Barker–Glover levels in the n = 2 shell

An electron of mass m₁ and a point nucleus of mass m₂ and charge Ze are treated as spin-½ Dirac particles. Set ħ = c = 1, M = m₁ + m₂ and μ = m₁m₂/M, and expand in a = Zα. In the centre-of-mass frame, without radiative terms and without the hyperfine terms (those containing the nuclear spin), the Breit Hamiltonian is H = M + p²/(2μ) − a/r + V, with

V = −(p⁴/8)(1/m₁³ + 1/m₂³) + (πa/2)(1/m₁² + 1/m₂²)δ³(r) − aW/(2m₁m₂) + a[1/(2m₁²) + 1/(m₁m₂)] L·S/r³,

W = Σᵢₖ pᵢ (δᵢₖ/r + rᵢrₖ/r³) pₖ.

These are the kinetic, Darwin, orbit–orbit and spin–orbit terms; S is the electron spin. To first order in V, the levels are given through order a⁴ by the Barker–Glover formula

E = M + μ(f − 1) − μ²(f − 1)²/(2M) + [a⁴μ³/(2n³m₂²)] [1/(j + ½) − 1/(l + ½)] (1 − δₗ₀),  (1)

where f = [1 + a²/(n − k + √(k² − a²))²]^(−1/2) and k = j + ½.

The three-level model

The lowest shell containing l > 0 is n = 2. Since V commutes with L² and J = L + S, it is diagonal in the eight states |l j mⱼ⟩ of this shell. Three expectation values, for 2S₁/₂, 2P₁/₂ and 2P₃/₂, therefore fix the spectrum.

Measure r in units of 1/(μa), and define x = μ/m₂ and η = μ/M = x(1 − x). Using μ/m₁ = 1 − x gives E = M − μa²/8 + μa⁴ε, with

ε = −(1 − 3η)⟨p⁴⟩/8 + (1 − 2η)⟨πδ³(r)⟩/2 − η⟨W⟩/2 + (1 − x²)⟨L·S/r³⟩/2.  (2)

The radial functions are R₂₀ = (1 − r/2)e^(−r/2)/√2 and R₂₁ = r e^(−r/2)/√24. The Schrödinger equation gives ⟨p⁴⟩ = 4⟨(1/r − 1/8)²⟩, and integration by parts gives

⟨W⟩ = ∫₀^∞ [2r(dR/dr)² + l(l + 1)R²/r] dr.

For 2S, ⟨p⁴⟩ = 13/16, ⟨πδ³(r)⟩ = 1/8 and ⟨W⟩ = 3/8, and the spin–orbit term is absent. For 2P, ⟨p⁴⟩ = 7/48, ⟨πδ³(r)⟩ = 0, ⟨W⟩ = 1/8 and ⟨1/r³⟩ = 1/24, with L·S = −1 for j = 1/2 and +1/2 for j = 3/2. Equation (2) becomes, for any mass ratio,

ε(2S₁/₂) = −5/128 − η/128,
ε(2P₁/₂) = −5/128 − η/128 + x²/48,
ε(2P₃/₂) = −1/128 − η/128 − x²/96.  (3)

Comparison with the general formula

At n = 2, f − 1 = −a²/8 − (a⁴/16)(1/k − 3/8) + O(a⁶), which reproduces the Dirac constants −5/128 and −1/128. The term in (f − 1)² supplies the common recoil shift −η/128. The last term of (1) supplies x²/48 and −x²/96. Thus (1) and (3) agree through a⁴.

The nuclear Darwin term contributes x²/16 to ε(2S₁/₂). Without it this level would retain −x²/16, the value that the last term of (1) takes at l = 0 if (1 − δₗ₀) is omitted. That factor expresses this cancellation.

The first three terms of (1) are independent of l, so the last term alone splits the j = 1/2 pair:

E(2P₁/₂) − E(2S₁/₂) = a⁴μ³/(48m₂²).  (4)

The mass ratio x = μ/m₂ runs in the figure from 0 (an infinitely heavy nucleus) to 1 (the opposite limit), and the curves are the three coefficients ε of (3), with hyperfine terms omitted throughout. The levels start at their Dirac values, and 2P₁/₂ rises above 2S₁/₂ by x²/48, while 2S₁/₂ moves only by the common recoil shift −η/128, which is largest in magnitude at equal masses. The two 2P levels meet at x = 1, where the spin–orbit factor 1 − x² in (2) vanishes.

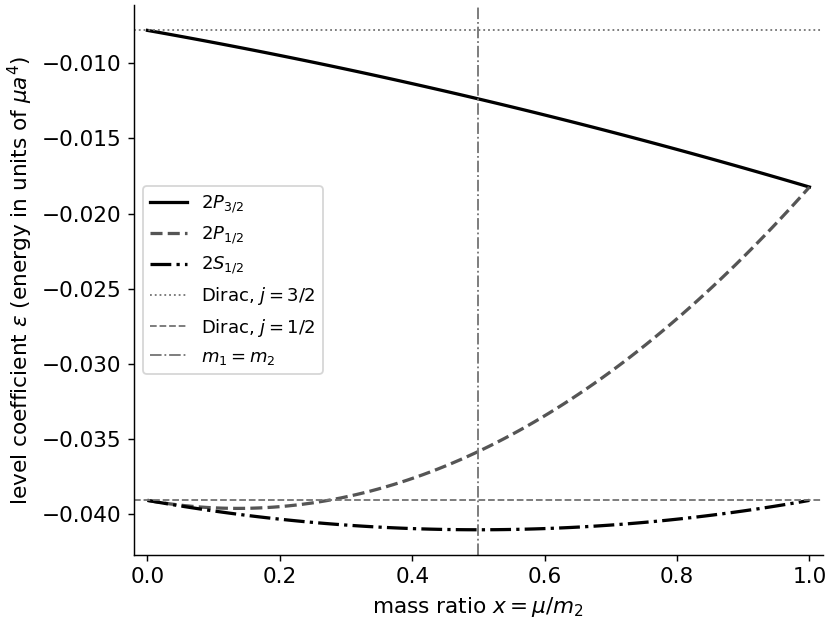

Hydrogen-like carbon-13

Take Z = 6 and an assumed round nuclear mass of 13 amu. Then a = 0.0438 and x = 4.22 × 10⁻⁵. With energies quoted as frequencies E/h, μa⁴ = 454 THz, and the contributions in (3) are:

Level | Dirac (THz) | Recoil (MHz) | x² term (kHz)
2S₁/₂ | −17.7 | −150 | 0
2P₁/₂ | −17.7 | −150 | 16.8
2P₃/₂ | −3.55 | −150 | −8.42

In this model the fine-structure interval E(2P₃/₂) − E(2P₁/₂) = μa⁴(1 − x²)/32 is 14.2 THz, and 2P₁/₂ lies 16.8 kHz above 2S₁/₂. By (4), this splitting vanishes as 1/m₂² when m₂ → ∞ at fixed m₁, restoring the Dirac degeneracy.